# Lamb shift of a valence s electron: limits and scaling

**Student:** Sodium's 3s electron sees a core of charge $z=1$. Why should its Lamb shift involve the nuclear charge $Z$?

**Lecturer:** Count lengths. In atomic units, with fine-structure constant $\alpha$, we have the reduced Compton wavelength $\alpha$, the inner Bohr radius $1/Z$ and the orbit size $\nu^2/z$. Here $\nu=n-\delta$, with quantum defect $\delta$, and the energy is $E=-z^2/(2\nu^2)$.

Take a fixed point nucleus, a frozen core with local potential $V$, and $Z\alpha\ll1$. Without a core, the one-loop shift is $\alpha^3Z^4F/(\pi n^3)$ and the density at the nucleus is $\rho=Z^3/(\pi n^3)$, so

$$\Delta E=\alpha^3ZF(Z\alpha)\,\rho .$$

Dimensionally, this is a loop factor $\alpha$, a squared Compton wavelength and $\langle\nabla^2V\rangle=4\pi Z\rho$, times a pure number. Our premise is that it carries over to the screened atom, with the hydrogenic high-$n$ function $F$.

**Student:** But screening changes the wave!

**Lecturer:** Near the nucleus $V=-Z/r+V_0$. With $w=E-V_0$, the radial equation gives

$$R(r)/R(0)=1-Zr+\tfrac13(Z^2-w)r^2+\dots$$

Screening and binding enter the shape through $w/Z^2$. For $|w|\ll Z^2$, drop $w$ to obtain the zero-energy Coulomb wave

$$rR=\frac{R(0)}{4Z}\,xJ_1(x),\qquad x=\sqrt{8Zr},$$

where $J_1$ is a Bessel function.

**Student:** That leaves $R(0)$ undetermined.

**Lecturer:** Assume this wave reaches $x\gg1$ and joins a WKB wave $Ap^{-1/2}\sin\varphi$, with local momentum $p$, valid across the orbit. Matching where $p=4Z/x$ gives $A^2=R(0)^2/(2\pi Z)$. Normalisation requires $A^2\int dr/p=2$. Differentiating $\int p\,dr=\pi n+\text{const}$ gives $\int dr/p=\pi\,dn/dE$. Together these yield the Fermi–Segrè density and the shift in hartree:

$$\rho=\frac{R(0)^2}{4\pi}=\frac Z\pi\frac{dE}{dn},\qquad \Delta E=\frac{\alpha^3Z^2z^2F}{\pi\nu^3}\left(1-\frac{d\delta}{dn}\right).$$

**Student:** Where did hydrogen's fourth power go?

**Lecturer:** With $K$ core electrons, $Z=z+K$, so

$$Z^2z^2=\begin{cases}K^2z^2\,(1+2\,(z/K)+\dots),&z\ll K,\\ z^4\,(1+2\,(K/z)+\dots),&z\gg K.\end{cases}$$

The asymptotes cross at $z=K$.

**Student:** And the $n^{-3}$ law?

**Lecturer:** Assume $\delta=\delta_0+\delta_2/N^2$, with $N=n-\delta_0>0$, and put $y=\delta_2/N^3$. For $|y|\ll1$,

$$\frac{1-d\delta/dn}{\nu^3}=\frac{1+2y}{N^3(1-y)^3}=\frac{1+5y+\dots}{N^3}.$$

At large $n$ this becomes $n^{-3}(1+3\delta_0/n+\dots)$. For $\delta_2=0$ and $\delta_0>0$, the defect more than doubles the shift below $n_\times=\delta_0/(1-2^{-1/3})$.

**Student:** You are still hiding $Z$ inside $F$.

**Lecturer:** Use the known hydrogenic expansion of self-energy plus vacuum polarisation, truncated after the linear term:

$$F=\frac43\left[\ln\frac1{(Z\alpha)^2}-b\right]+\frac{38}{45}+\pi\left(\frac{427}{96}-2\ln2\right)Z\alpha .$$

For the Bethe logarithm $b$, take an assumed value of 2.7. The logarithm of $Z\alpha$ dominates as $Z\alpha\to0$. The linear term equals all the others together at $Z\approx$ 25 and exceeds them beyond, so treating it as a correction requires smaller $Z$.

**Student:** Where does sodium sit?

**Lecturer:** Model it with $Z=$ 11, $K=$ 10, $n=$ 3 and assumed $\delta_0=$ 1.35, $\delta_2=$ 0.06. Then $\nu=$ 1.63, $1-d\delta/dn=$ 1.027 and $\rho=$ 0.833 per cubic bohr. The linear term supplies 16% of $F=$ 4.74. The model lies below all three crossovers: $z<K$, $n<n_\times=$ 6.5, and $Z$ below 25.

Its 3s level rises by 0.46 meV, or 110 GHz. That is 5.3% of the 3s shift around the bare nucleus, evaluated with the same $F$.

How soon do sodium's higher s levels reach the $n^{-3}$ law? The plot follows the model's shift against $n$ at fixed $Z=$ 11, $K=$ 10, $\delta_0=$ 1.35 and $\delta_2=$ 0.06, beside the law $\alpha^3Z^2z^2F/(\pi n^3)$ with and without its first correction factor $1+3\delta_0/n$. The shift is 6.4 times the uncorrected law at $n=$ 3, is still about twice it at $n_\times=$ 6.5, and approaches it only slowly, the relative excess falling as $3\delta_0/n$ at large $n$.

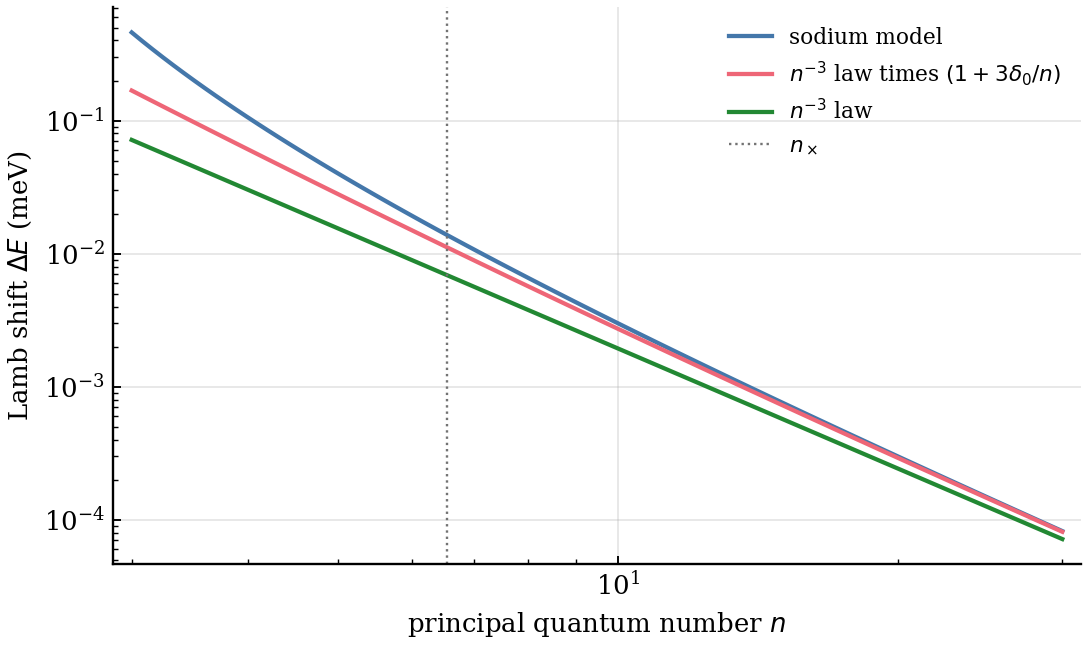

